\section*{Phonon-assisted absorption by free carriers: solution key}

\textbf{Problem.} A free-electron metal has density $n$, mass $m$ and a spherical Fermi surface of radius $k_F$. Its phonons obey $\Omega=sq$ up to $q=2k_F$, where $\hbar\Omega=\hbar\Omega_D=k_B\Theta$. The squared electron--phonon coupling is proportional to $q$. Find the optical scattering rate $1/\tau$ at temperature $T$ for $\hbar\omega\gg k_B\Theta,\,k_BT$, and its limit at $T=0$.

\textbf{Data.} $T=10$ K; $\Theta=105$ K, the compiled Debye temperature of lead (listed by Wikipedia, temperature not stated); assumed coupling constant $\lambda=1.5$. The numerical results belong to this model.

\textbf{Conventions.} $\omega$ and $\Omega$ are angular frequencies, $x=\Omega/\Omega_D$, and $N=1/(e^{\hbar\Omega/k_BT}-1)$. The dimensionless function $\alpha^2F$ is defined by the emission rate $2\pi\int_0^{\varepsilon/\hbar}\alpha^2F\,d\Omega$ of an electron at energy $\varepsilon$ above the Fermi level at $T=0$, and $\lambda=2\int\alpha^2F\,d\Omega/\Omega$. In a field $\mathcal E\cos\omega t$ with $\omega\tau\gg1$, the absorbed power per volume defines $\tau$:
\begin{equation}
P=\frac{ne^2\mathcal E^2}{2m\omega^2\tau}. \label{drude}
\end{equation}
All electron states involved lie close to the Fermi surface, so $\hbar\omega$ is small against the Fermi energy.

\subsection*{Attempt (WRONG)}

On the Fermi sphere the element of solid angle is proportional to $q\,dq$. With the coupling proportional to $q$ this gives $\alpha^2F\propto\Omega^2$, and normalisation gives $\alpha^2F=\lambda x^2$. Each phonon event is counted once:
\begin{equation}
\frac1\tau=\frac{2\pi}{\omega}\int_0^{\Omega_D}\bigl[(N+1)(\omega-\Omega)+N(\omega+\Omega)\bigr]\alpha^2F\,d\Omega
\quad\mathrm{(wrong)}. \label{bad}
\end{equation}
For $\omega\gg\Omega_D$ the bracket tends to $\omega(1+2N)$. With $\hbar/\tau_0=2\pi\lambda k_B\Theta$,
\begin{equation}
\frac1\tau=\frac1{\tau_0}\left[\frac{1}{3}+2\left(\frac T\Theta\right)^3\int_0^{\Theta/T}\frac{y^2\,dy}{e^y-1}\right]
\quad\mathrm{(wrong)}. \label{badresult}
\end{equation}
This gives $\hbar/\tau=28.8$ meV.

\subsection*{Symptom}

Keep $\alpha^2F$, but let every collision turn the electron through the same angle $\theta_0$. Equation \eqref{badresult} does not change, so its rate stays at or above $1/(3\tau_0)$ as $\theta_0\to0$. A collision with $\theta_0=0$ leaves the velocity, and hence the current, unchanged. It cannot damp the current, so the rate should vanish.

\subsection*{Faulty line}

The fault is in \eqref{bad}: $\alpha^2F$ counts collisions, whereas absorption requires the transport-weighted function
\begin{equation}
\alpha^2F_{\mathrm{tr}}=(1-\cos\theta)\,\alpha^2F, \label{weight}
\end{equation}
where $\theta$ is the scattering angle. In this model each $\Omega$ belongs to one $q$, and so to one $\theta$.

\subsection*{Mended derivation}

The field makes an electron oscillate with amplitude $\mathbf a=e\boldsymbol{\mathcal E}/(m\omega^2)$. In the oscillating frame the scattering amplitude for momentum transfer $\hbar\mathbf q$ acquires the factor $e^{i\mathbf q\cdot\mathbf a\cos\omega t}$. For $|\mathbf q\cdot\mathbf a|\ll1$ its one-photon component has modulus $|\mathbf q\cdot\mathbf a|/2$. The collision rate is therefore multiplied by $(\mathbf q\cdot\mathbf a)^2/4$. Averaging over directions and using $q^2=2k_F^2(1-\cos\theta)$ gives
\begin{equation}
\frac{\langle(\mathbf q\cdot\mathbf a)^2\rangle}{4}=\frac{k_F^2a^2}{6}(1-\cos\theta).
\end{equation}

At $T=0$ a photon is absorbed and a phonon emitted. The initial states fill an energy range $\hbar(\omega-\Omega)$, with density of states $3mn/(\hbar^2k_F^2)$ for both spins. Hence
\begin{equation}
P=\hbar\omega\,\frac{3mn}{\hbar^2k_F^2}\,2\pi\hbar\,\frac{k_F^2a^2}{6}\int_0^\omega(\omega-\Omega)\,\alpha^2F_{\mathrm{tr}}\,d\Omega .
\end{equation}
Comparison with \eqref{drude} yields
\begin{equation}
\frac1\tau=\frac{2\pi}{\omega}\int_0^\omega(\omega-\Omega)\,\alpha^2F_{\mathrm{tr}}(\Omega)\,d\Omega\qquad(T=0). \label{holstein}
\end{equation}

Since $q=2k_Fx$, the weight is $1-\cos\theta=2x^2$, so
\begin{equation}
\alpha^2F_{\mathrm{tr}}=2\lambda x^4,\qquad
\lambda_{\mathrm{tr}}=2\int_0^{\Omega_D}\frac{\alpha^2F_{\mathrm{tr}}}{\Omega}\,d\Omega=\lambda .
\end{equation}
The two coupling constants agree although the two functions differ. For $\omega\ge\Omega_D$, \eqref{holstein} becomes
\begin{equation}
\frac1\tau=\frac1{\tau_0}\left(\frac{2}{5}-\frac{\Omega_D}{3\omega}\right)\qquad(T=0).
\end{equation}

At finite $T$, emission carries the factor $N+1$ and phonon absorption the factor $N$. For an electron energy gain $E$, Fermi occupation $f$ gives
\begin{equation}
\int_{-\infty}^{\infty}f(\varepsilon)\,[1-f(\varepsilon+E)]\,d\varepsilon=\frac{E}{1-e^{-E/k_BT}},
\end{equation}
which tends to $E$ for $E\gg k_BT$. The reverse processes, which emit a photon, carry a further factor $e^{-E/k_BT}$ and drop out in this limit. With $E=\hbar(\omega\mp\Omega)$ and $\omega\gg\Omega_D$,
\begin{equation}
\frac1\tau=2\pi\int_0^{\Omega_D}(1+2N)\,\alpha^2F_{\mathrm{tr}}\,d\Omega .
\end{equation}
Substituting $y=\hbar\Omega/k_BT$ in the thermal part gives the answer:
\begin{equation}
\boxed{\frac1\tau=\frac1{\tau_0}\left[\frac{2}{5}+4\left(\frac T\Theta\right)^5\int_0^{\Theta/T}\frac{y^4\,dy}{e^y-1}\right],\qquad
\frac{\hbar}{\tau_0}=2\pi\lambda_{\mathrm{tr}}k_B\Theta .}
\end{equation}
As $T\to0$ the bracket tends to $2/5$: phonon emission keeps the rate finite.

\subsection*{Size of the error}

Here $\hbar/\tau_0=85.3$ meV.

\begin{center}
\begin{tabular}{lcc}
 & $\hbar/\tau$ at $T=0$ (meV) & $\hbar/\tau$ at $10$ K (meV)\\ \hline
Wrong, with $\alpha^2F$ & $28.4$ & $28.8$\\
Correct, with $\alpha^2F_{\mathrm{tr}}$ & $34.1$ & $34.2$
\end{tabular}
\end{center}

At $10$ K the attempt is too small by $15.8$ per cent. At $T=0$ the ratio of wrong to correct rate is $5/6$.

Temperature $T$ is varied in the plot of $\hbar/\tau$ from the correct and the wrong formula, with $\Theta=105$ K and $\lambda=1.5$ held fixed, in the limit $\hbar\omega\gg k_B\Theta,\,k_BT$. On cooling, both curves level off at a nonzero rate, and the gap between them is widest there. On heating, they rise and draw together.

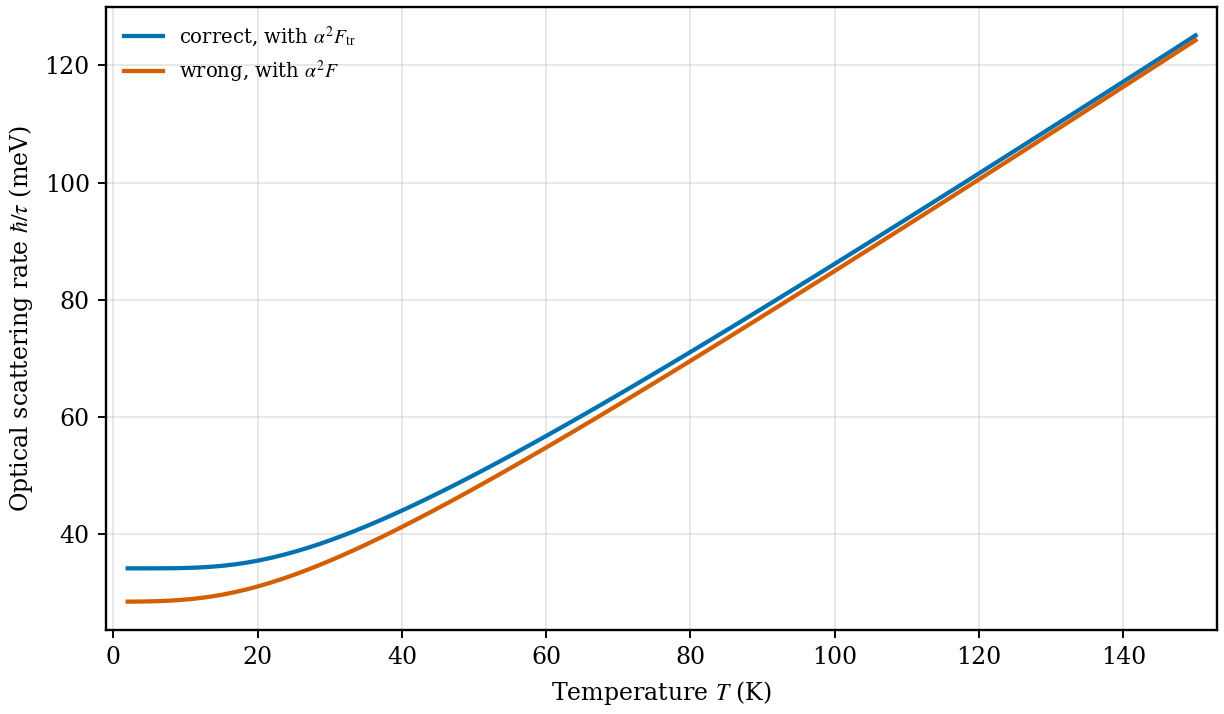

